\section*{Grinding-mark curve in rotational infeed grinding}

\subsection*{Result}

A cup wheel of rim radius $R$ grinds a wafer of radius $a<2R$. The rim passes through the wafer axis, and wheel and wafer turn steadily at $n_s$ and $n_w$ turns per unit time. Let $q$ be the angle through which the wheel has turned since a chosen grit stood on the wafer axis. In polar coordinates $(r,\varphi)$ fixed to the wafer, the grit traces
\begin{equation}
r=2R\sin\frac{q}{2},\qquad
\varphi=q\left(\frac12\mp\frac{n_w}{n_s}\right),\qquad 0\le q\le q_a,
\label{eq:curve}
\end{equation}
with the upper sign for equal rotation senses and the lower sign for opposite senses. The mark reaches the wafer edge at
\begin{equation}
q_a=2\arcsin\frac{a}{2R}.
\label{eq:edge}
\end{equation}
Marks left by the same grit in successive wheel turns are copies of one another, rotated about the wafer axis. Along the circle of radius $r$ they are separated by the arc
\begin{equation}
s(r)=2\pi r\,\frac{n_w}{n_s}.
\label{eq:spacing}
\end{equation}
If $n_w/n_s=p/m$ in lowest terms, the grit leaves $m$ distinct marks, and neighbouring marks of the complete pattern are separated by
\begin{equation}
g(r)=\frac{2\pi r}{m}=\frac{s(r)}{p}.
\label{eq:gap}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item Wafer and wheel are rigid. Their axes are fixed in the laboratory, perpendicular to the wafer plane and a distance $R$ apart.
\item The rim has no width: every grit moves on a circle of radius $R$ about the wheel axis.
\item Both speeds are constant, positive and measured in the laboratory. Rotation senses are compared from one side of the wafer, chosen so that the wheel turns anticlockwise.
\item A mark is the projection of a grit's contact path onto the wafer plane. The infeed is parallel to the axes, so it changes neither $r$ nor $\varphi$.
\item In each wheel turn a grit is in contact on its way from the wafer axis to the edge, and out of contact on the way from the edge to the axis. This contact condition is prescribed.
\end{enumerate}

The two rotation senses are combined in the signed speed ratio
\begin{equation}
\kappa=\sigma\,\frac{n_w}{n_s},\qquad
\sigma=\begin{cases}+1&\text{equal senses},\\-1&\text{opposite senses}.\end{cases}
\label{eq:kappa}
\end{equation}
The second part of \eqref{eq:curve} then reads $\varphi=q(\tfrac12-\kappa)$.

\subsection*{Proof of the curve}

\paragraph{Path in the laboratory.}
Describe the wafer plane by a complex coordinate $z=x+iy$ with its origin on the wafer axis. Place the wheel axis at $z=iR$. The chosen grit is at $z=0$ at time $t=0$, so its position relative to the wheel axis is then $-iR$. An anticlockwise turn through $q$ multiplies this relative position by $e^{iq}$. Hence
\begin{equation}
z(q)=iR-iRe^{iq}=iR\left(1-e^{iq}\right),\qquad q=2\pi n_s t.
\label{eq:lab}
\end{equation}
Taking out the factor $e^{iq/2}$ gives
\begin{equation}
1-e^{iq}=e^{iq/2}\left(e^{-iq/2}-e^{iq/2}\right)=-2i\sin\frac q2\,e^{iq/2},
\end{equation}
and therefore
\begin{equation}
z(q)=2R\sin\frac q2\,e^{iq/2}.
\label{eq:labpolar}
\end{equation}
For $0<q<2\pi$ the sine is positive. The grit is then at distance $2R\sin(q/2)$ from the wafer axis, and its laboratory polar angle is $q/2$. This angle is measured from the positive $x$ axis, which is tangent to the rim at the wafer axis.

\paragraph{Path in the wafer.}
Let the wafer axes coincide with the laboratory axes at $t=0$. At time $t$ the wafer has turned through the signed angle
\begin{equation}
2\pi\sigma n_w t=\sigma\frac{n_w}{n_s}\,q=\kappa q .
\end{equation}
A point with laboratory coordinate $z$ has the wafer coordinate $w=ze^{-i\kappa q}$, because a frame turned forwards sees the point turned backwards by the same angle. With \eqref{eq:labpolar},
\begin{equation}
w(q)=2R\sin\frac q2\;e^{iq(1/2-\kappa)}.
\label{eq:wafer}
\end{equation}
The modulus and the phase of $w$ are the two parts of \eqref{eq:curve}. Equal senses give $\kappa=n_w/n_s$ and the minus sign; opposite senses give the plus sign.

\paragraph{End of the mark.}
The radius grows along the mark, since
\begin{equation}
\frac{dr}{dq}=R\cos\frac q2>0\qquad\text{for }0\le q<\pi .
\label{eq:dr}
\end{equation}
Setting $r=a$ gives \eqref{eq:edge}, and $a<2R$ ensures $q_a<\pi$. The mark therefore meets each circle $0<r\le a$ once, so its position on that circle is well defined. This completes the proof of \eqref{eq:curve} and \eqref{eq:edge}.

\paragraph{Polar equation.}
For $\kappa\ne\tfrac12$, eliminating $q$ gives
\begin{equation}
r=2R\sin\frac{\varphi}{1-2\kappa}.
\end{equation}
A wafer at rest has $\kappa=0$, and the equation becomes $r=2R\sin\varphi$, the circle of the rim itself. For $\kappa=\tfrac12$, \eqref{eq:curve} gives $\varphi=0$ at every $q$, and the mark is a straight radius.

Eliminating $q$ leaves the shape of the mark in the wafer plane, plotted here from the wafer axis outwards for a rim radius $R=125$ mm and five signed speed ratios $\kappa$. Compared with the rim arc at $\kappa=0$, opposite senses bend the mark further from the straight radius, while the equal senses shown bring it closer, until the two coincide at $\kappa=\tfrac12$.

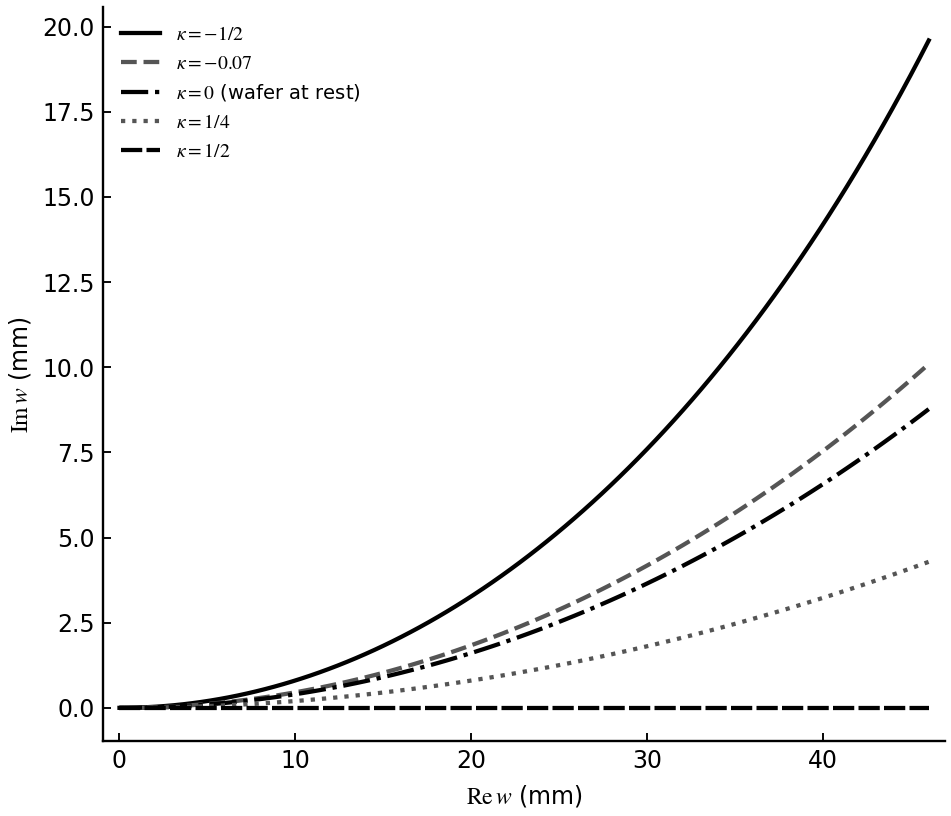

\paragraph{Contact on the other half.}
If the grit instead cuts from the edge to the axis, $q$ runs from $-q_a$ to $0$. From \eqref{eq:wafer},
\begin{equation}
w(-q)=-\overline{w(q)} .
\end{equation}
This operation reverses $x$ and keeps $y$. The mark is thus the mirror image of the former one, and the separations derived below are unchanged.

\subsection*{Proof of the mark separation}

\paragraph{Successive turns of one grit.}
After one further wheel turn, $q$ is replaced by $q+2\pi$. The laboratory position \eqref{eq:lab} is the same as before, while the wafer has turned by a further $2\pi\kappa$. Consequently
\begin{equation}
w(q+2\pi)=e^{-2\pi i\kappa}\,w(q).
\label{eq:turn}
\end{equation}
The factor does not depend on $q$, so the whole mark is rotated rigidly through $-2\pi\kappa$, against the rotation of the wafer. On the circle of radius $r$, a rotation of magnitude $2\pi|\kappa|$ corresponds to the arc $2\pi r|\kappa|$, which is \eqref{eq:spacing}. The arc is counted in the direction of this rotation. For $n_w/n_s\le\tfrac12$ the angle is at most $\pi$, and no shorter arc joins the two points.

\paragraph{The complete pattern.}
Number the marks of the grit $j=0,1,2,\dots$ By repeated use of \eqref{eq:turn}, mark $j$ is mark $0$ rotated through $-2\pi\kappa j$. For $n_w/n_s=p/m$ in lowest terms this angle is
\begin{equation}
-2\pi\sigma\,\frac{pj}{m}.
\end{equation}
Two marks $j$ and $j'$ coincide if and only if $m$ divides $p(j-j')$. Since $p$ and $m$ have no common factor, $m$ must then divide $j-j'$. The marks $j=0,\dots,m-1$ are therefore distinct, and mark $m$ falls on mark $0$.

The $m$ numbers $pj$ leave $m$ different remainders on division by $m$, so each remainder from $0$ to $m-1$ occurs once. The marks thus occupy all $m$ multiples of the angle $2\pi/m$. Neighbours are $2\pi r/m$ apart along the circle, which proves \eqref{eq:gap}. Marks that follow one another in time are $p$ such gaps apart, so the temporal separation $s$ equals the neighbour separation $g$ when $p=1$.

If $n_w/n_s$ is irrational, $\kappa(j-j')$ is an integer for $j=j'$ alone, and no two marks of the grit coincide.

\paragraph{Other grits on the rim.}
Consider a second grit that is ahead of the first by the rim angle $\beta$. When it has turned through $q$ from the wafer axis, the time is $t=(q-\beta)/(2\pi n_s)$, and the wafer has turned through $\kappa(q-\beta)$. Its mark is
\begin{equation}
w_\beta(q)=2R\sin\frac q2\;e^{iq(1/2-\kappa)}\,e^{i\kappa\beta}=e^{i\kappa\beta}\,w(q).
\label{eq:grits}
\end{equation}
All grits therefore trace the same curve, rotated through $\kappa\beta$. For $N$ grits at equal rim angles, $\beta$ changes by $-2\pi/N$ from one grit to the next to arrive. The arc between their marks is
\begin{equation}
s_N(r)=\frac{2\pi r}{N}\,\frac{n_w}{n_s}.
\end{equation}
After $N$ arrivals the first grit returns, and the accumulated arc is $Ns_N=s$, in agreement with \eqref{eq:spacing}.

\subsection*{Direction and length of a mark}

The radial and azimuthal components of the displacement per unit $q$ follow from \eqref{eq:curve}:
\begin{equation}
\frac{dr}{dq}=R\cos\frac q2,\qquad
r\frac{d\varphi}{dq}=R(1-2\kappa)\sin\frac q2 .
\label{eq:components}
\end{equation}
Let $\psi$ be the angle from the outward radius to the mark, positive towards increasing $\varphi$. The ratio of the components is
\begin{equation}
\tan\psi=(1-2\kappa)\tan\frac q2
=\frac{(1-2\kappa)\,r}{\sqrt{4R^2-r^2}},
\label{eq:psi}
\end{equation}
where the second form uses $\sin(q/2)=r/(2R)$. The mark leaves the wafer axis along a radius, since $\psi=0$ at $r=0$. At a given $r>0$, opposite senses give $1-2\kappa>1$ and hence a larger inclination than a wafer at rest.

The sum of the squared components in \eqref{eq:components} is
\begin{equation}
R^2\left[\cos^2\frac q2+(1-2\kappa)^2\sin^2\frac q2\right]
=R^2\left[1-4\kappa(1-\kappa)\sin^2\frac q2\right],
\end{equation}
because $1-(1-2\kappa)^2=4\kappa(1-\kappa)$. The length of the mark from axis to edge is therefore
\begin{equation}
L=R\int_0^{q_a}\sqrt{1-4\kappa(1-\kappa)\sin^2\frac q2}\;dq .
\label{eq:length}
\end{equation}
For $\kappa=0$ this is $Rq_a$, the length of the rim arc above the wafer between axis and edge.

\subsection*{Numerical illustration}

A sapphire wafer of diameter 100 mm is ground under a wheel of rim diameter 250 mm. The radii are $a=50$ mm and $R=125$ mm. The wheel makes 20 turns per second and the wafer 1.4 turns per second in the opposite sense. The formulas contain lengths and speeds, so no material constant of sapphire enters.

The signed speed ratio is
\begin{equation}
\kappa=-\frac{n_w}{n_s}=-0.07.
\end{equation}
From \eqref{eq:edge}, the grit reaches the edge after the wheel has turned through
\begin{equation}
q_a=2\arcsin\frac{a}{2R}=0.4027\ \text{rad}=23.1^\circ .
\end{equation}
The laboratory polar angle is then $q_a/2=11.5^\circ$. During the pass the wafer turns the other way through $|\kappa|q_a=1.62^\circ$. Their sum is the polar angle of the end of the mark in the wafer,
\begin{equation}
\varphi_a=q_a\left(\frac12+\frac{n_w}{n_s}\right)=13.2^\circ .
\end{equation}

The speed ratio is $p/m$ with $p=7$ and $m=100$, which have no common factor. One grit thus leaves 100 distinct marks before the pattern repeats. Equations \eqref{eq:curve}, \eqref{eq:psi}, \eqref{eq:spacing} and \eqref{eq:gap} give the following values at half the wafer radius and at the edge.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Half radius & Edge\\
\hline
$r$ (mm) & 25 & 50\\
$q$ (degrees) & 11.5 & 23.1\\
$\varphi$ (degrees) & 6.54 & 13.2\\
$\psi$ (degrees) & 6.54 & 13.1\\
$s$, successive marks (mm) & 11.0 & 22.0\\
$g$, neighbouring marks (mm) & 1.57 & 3.14\\
\hline
\end{tabular}
\end{center}

The order in which the gaps are filled follows from the remainders. Since $43\times7=301=3\times100+1$, the mark made 43 wheel turns after a given mark lies one gap $g$ beside it. The mark made in the very next turn lies 7 gaps away.

The length \eqref{eq:length} is $L=50.44$ mm. At the wafer edge, successive marks of one grit are $s(a)=22.0$ mm apart along the circumference, and neighbouring marks of its complete pattern are $g(a)=3.14$ mm apart.